# Crystal parameters from fast switching under a Nosé–Hoover thermostat

An Einstein crystal is switched in a finite time into an embedded-atom (EAM) model of aluminium, and the work is recorded. From the work we infer the model's static energy per atom and its geometric-mean vibration frequency, with their errors. At each prompt, write down your answer before reading on.

## 1. System and data

Take $N$ = 108 classical atoms of mass $m$ in a periodic fcc cell of fixed volume, with the centre of mass fixed. There remain $N_f=3(N-1)$ = 321 orthonormal displacement coordinates $q_j$, with momenta $p_j$. The Hamiltonian is

$$H_\lambda=\sum_j\frac{p_j^2}{2m}+(1-\lambda)U_E+\lambda U_{\rm EAM},\qquad U_E=\frac{m\omega_E^2}{2}\sum_j q_j^2 .$$

A prescribed schedule takes $\lambda$ from 0 to 1 in a time $\tau$. The work of one run is

$$W=\int_0^\tau\dot\lambda\,\frac{\partial H_\lambda}{\partial\lambda}\,dt .$$

We write $\beta=1/k_BT$ and quote frequencies as temperatures, $\Theta=\hbar\omega/k_B$. For $\omega_E$ we choose the geometric mean of a Debye spectrum. With $x=\omega/\omega_D$, the mean of $\ln x$ is $\int_0^1 3x^2\ln x\,dx=-1/3$, so $\Theta_E=e^{-1/3}\Theta_D$. The compiled Debye temperature of Al, 428 K (listed by Wikipedia), gives $\Theta_E$ = 306.7 K.

The following data are made for the exercise. At each temperature there are $n$ = 1000 independent runs. The reference $W_r$ is their rounded mean work, and $\bar y$ and $s$ are the sample mean and standard deviation of $y=e^{-\beta(W-W_r)}$.

| Set | $T$ (K) | $W_r$ (eV) | $\bar y$ | $s$ |
|---|---|---|---|---|
| 1 | 150 | −363.097 | 3.02 | 8.1 |
| 2 | 300 | −363.316 | 3.21 | 9.2 |

The runs follow the Nosé–Hoover equations, with friction variable $\zeta$ and thermostat inertia $Q>0$:

$$\dot q_j=\frac{p_j}{m},\qquad \dot p_j=-\frac{\partial H_\lambda}{\partial q_j}-\zeta p_j,\qquad Q\dot\zeta=\sum_j\frac{p_j^2}{m}-N_fk_BT .$$

Write $\Gamma=(q,p,\zeta)$ and $\mathcal H_\lambda=H_\lambda+Q\zeta^2/2$. Each run starts from a point drawn from the extended canonical density

$$\rho_0(\Gamma)=\frac{e^{-\beta\mathcal H_0}}{CZ_0},\qquad Z_\lambda=\int e^{-\beta H_\lambda}\,dq\,dp,\qquad C=\sqrt{\frac{2\pi}{\beta Q}} .$$

We assume that $Z_0$ and $Z_1$ are finite and that the flow from time 0 to $\tau$ maps the extended phase space smoothly and one-to-one onto itself. The free-energy difference is $\Delta F=-k_BT\ln(Z_1/Z_0)$.

## 2. Energy balance

> **Predict.** Friction changes $H_\lambda$ at the rate $-\zeta\sum_jp_j^2/m$. What remains of this term in the rate of change of $\mathcal H_\lambda$?

The force terms cancel between kinetic and potential energy, and the thermostat energy changes at the rate $Q\zeta\dot\zeta$. Therefore

$$\frac{d\mathcal H_\lambda}{dt}=\dot W-\zeta\sum_j\frac{p_j^2}{m}+\zeta\Big(\sum_j\frac{p_j^2}{m}-N_fk_BT\Big)=\dot W-N_fk_BT\,\zeta .$$

With $\eta=\int_0^\tau\zeta\,dt$, integration gives

$$W=\mathcal H_1(\Gamma_\tau)-\mathcal H_0(\Gamma_0)+N_fk_BT\,\eta .\tag{1}$$

The last term is the thermostat heat, the energy that leaves the extended system.

## 3. Phase-space volume

> **Predict.** Does a small volume of starting points keep its size along a run?

The velocity $\dot q_j$ does not depend on $q_j$, and $\dot\zeta$ does not depend on $\zeta$. Each momentum contributes $\partial\dot p_j/\partial p_j=-\zeta$, so the divergence of the flow is $-N_f\zeta$. By Liouville's formula, the logarithm of the Jacobian is the time integral of the divergence:

$$d\Gamma_\tau=e^{-N_f\eta}\,d\Gamma_0 .\tag{2}$$

A run that gives off thermostat heat, $\eta>0$, compresses its volume element.

## 4. The equality

> **Predict.** Does this compression leave a correction in the average of $e^{-\beta W}$?

Insert (1) into the weight of a run, then use (2):

$$e^{-\beta\mathcal H_0(\Gamma_0)}e^{-\beta W}d\Gamma_0=e^{-\beta\mathcal H_1(\Gamma_\tau)}e^{-N_f\eta}\,d\Gamma_0=e^{-\beta\mathcal H_1(\Gamma_\tau)}d\Gamma_\tau .$$

The Boltzmann factor of the heat equals the Jacobian, so the change of variables absorbs it. The integral over all end points is $CZ_1$, and division by $CZ_0$ gives the **Jarzynski equality**

$$\langle e^{-\beta W}\rangle=\frac{Z_1}{Z_0}=e^{-\beta\Delta F}.\tag{3}$$

Under the premises of Section 1 it holds for any $\tau$ and $Q$. The proof used neither ergodicity nor equilibrium at the end of a run. Jensen's inequality applied to (3) gives $\langle W\rangle\ge\Delta F$.

Replacing the average by the sample mean gives the estimate

$$\Delta F=W_r-k_BT\ln\bar y .\tag{4}$$

A shift of $W_r$ multiplies every $y$ by a common factor, so neither (4) nor the ratio $s/\bar y$ depends on $W_r$. The data yield $\Delta F_1$ = -363.1113 eV and $\Delta F_2$ = -363.3462 eV.

## 5. Inverting for the parameters

As the model, assume that $U_{\rm EAM}$ equals its second-order expansion about the lattice sites. In normal coordinates,

$$U_{\rm EAM}=N\varepsilon+\frac m2\sum_j\omega_j^2q_j^2 ,$$

with static energy $\varepsilon$ per atom and all $\omega_j>0$. The volume is the same in both sets, so these parameters are too. The orthogonal change to normal coordinates leaves $U_E$ unchanged.

> **Predict.** Which property of the spectrum can $\Delta F$ reveal, and how many temperatures are needed?

Each mode contributes a factor $2\pi k_BT/\omega_j$ to $Z_1$ and $2\pi k_BT/\omega_E$ to $Z_0$. Hence

$$\Delta F=N\varepsilon+N_fk_BT\,b,\qquad b=\frac1{N_f}\sum_j\ln\frac{\omega_j}{\omega_E}=\ln\frac{\Theta_g}{\Theta_E},\tag{5}$$

where $\Theta_g$ is the geometric-mean frequency expressed as a temperature. Spectra with the same geometric mean give the same $\Delta F$. Equation (5) is a straight line in $T$, so two temperatures fix both unknowns. With $D=T_2-T_1$,

$$\varepsilon=\frac{T_2\Delta F_1-T_1\Delta F_2}{ND},\qquad b=\frac{\Delta F_2-\Delta F_1}{N_fk_BD}.\tag{6}$$

The results are $\varepsilon$ = -3.35997 eV and $b$ = -0.0566, so $\Theta_g=\Theta_Ee^b$ = 289.8 K. They are parameters of the model behind the made-up data.

## 6. How the errors carry through

Assume that $y$ has finite variance, that the two sets are independent, and that the temperatures carry no error. The standard error of $\bar y$ is estimated by $s/\sqrt n$. To first order in $\delta\bar y/\bar y$, equation (4) gives $\delta\Delta F=-k_BT\,\delta\bar y/\bar y$, so the standard error of $\Delta F_i$ is

$$\sigma_i=\frac{k_BT_i\,s_i}{\bar y_i\sqrt n}.$$

This gives $\sigma_1$ = 1.1 meV and $\sigma_2$ = 2.3 meV.

> **Predict.** If $\Delta F_2$ comes out too high, which way do $\varepsilon$ and $b$ move? What sign does their covariance have?

By (6), $b$ rises and $\varepsilon$ falls, and an error in $\Delta F_1$ also moves them in opposite directions. Since (6) is linear, each variance is the sum of the $\sigma_i^2$ times the squared coefficients, and the covariance is the same sum with products of coefficients:

$$\sigma_\varepsilon^2=\frac{T_2^2\sigma_1^2+T_1^2\sigma_2^2}{N^2D^2},\qquad \sigma_b^2=\frac{\sigma_1^2+\sigma_2^2}{N_f^2k_B^2D^2},$$

$$\operatorname{cov}(\varepsilon,b)=-\frac{T_2\sigma_1^2+T_1\sigma_2^2}{NN_fk_BD^2}.$$

To first order the error of $\Theta_g$ is $\Theta_g\sigma_b$. The solution of the inverse problem is then:

| Parameter | Value | Standard error |
|---|---|---|
| $\varepsilon$ | -3.35997 eV | 0.030 meV |
| $\Theta_g$ | 289.80 K | 0.18 K |

The correlation coefficient $\operatorname{cov}(\varepsilon,b)/(\sigma_\varepsilon\sigma_b)$ is −0.95.

## 7. Two consequences

> **Predict.** Can the covariance be dropped when (5) is used at the midpoint temperature, $T_m$ = 225 K?

There (5) gives $(\Delta F_1+\Delta F_2)/2$, with standard error $\tfrac12\sqrt{\sigma_1^2+\sigma_2^2}$ = 1.3 meV. Adding $N\sigma_\varepsilon$ and $N_fk_BT_m\sigma_b$ in quadrature gives 5.0 meV instead. Dropping the covariance overstates the error by more than a factor of three.

Carrying the errors of $\varepsilon$ and $b$ through (5) works at any temperature, and the figure shows the resulting standard error of $\Delta F$ against $T$ for the same two data sets. With the covariance, the curve passes through $\sigma_1$ and $\sigma_2$ and has its minimum between them, at 177 K. Without it, the curve rises steadily from $N\sigma_\varepsilon$ = 3.2 meV and overstates the error even at the two temperatures of the data.

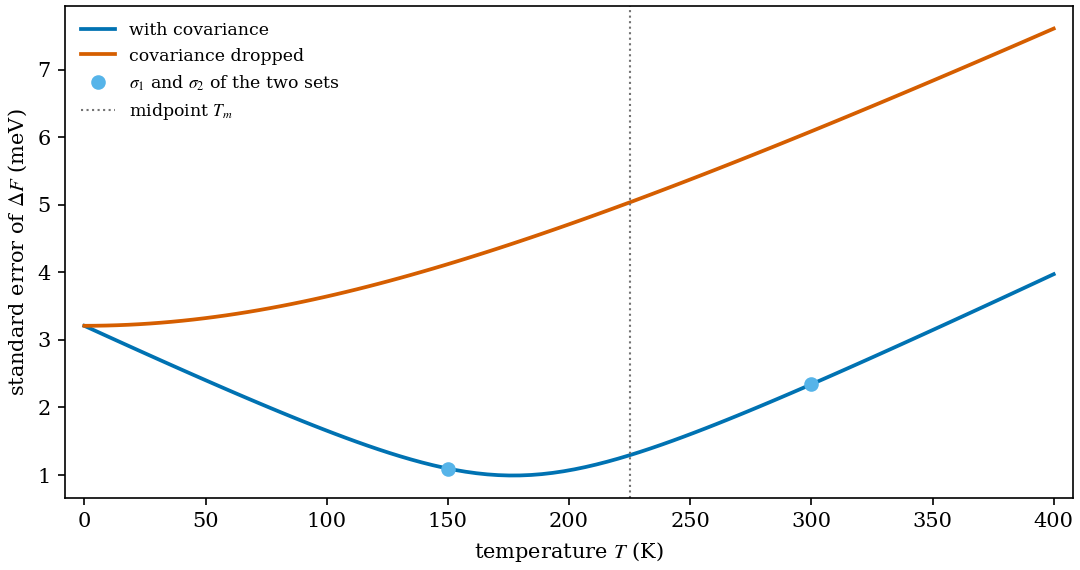

> **Predict.** What happens if the mean work is used in place of $\Delta F$?

By (4), each input to (6) rises by $k_BT_i\ln\bar y_i$, so the slope parameter shifts by

$$\delta b=\frac{T_2\ln\bar y_2-T_1\ln\bar y_1}{N_fD}.$$

Here $\delta b$ = 0.0038, which is 6.1 times $\sigma_b$ and would give $\Theta_g$ = 290.9 K. As $n$ grows at a fixed schedule, $k_BT\ln\bar y$ tends to the mean dissipated work $\langle W\rangle-\Delta F$. More runs therefore reduce $\sigma_b$ as $n^{-1/2}$, while the shift tends to a value fixed by the dissipated work at the two temperatures.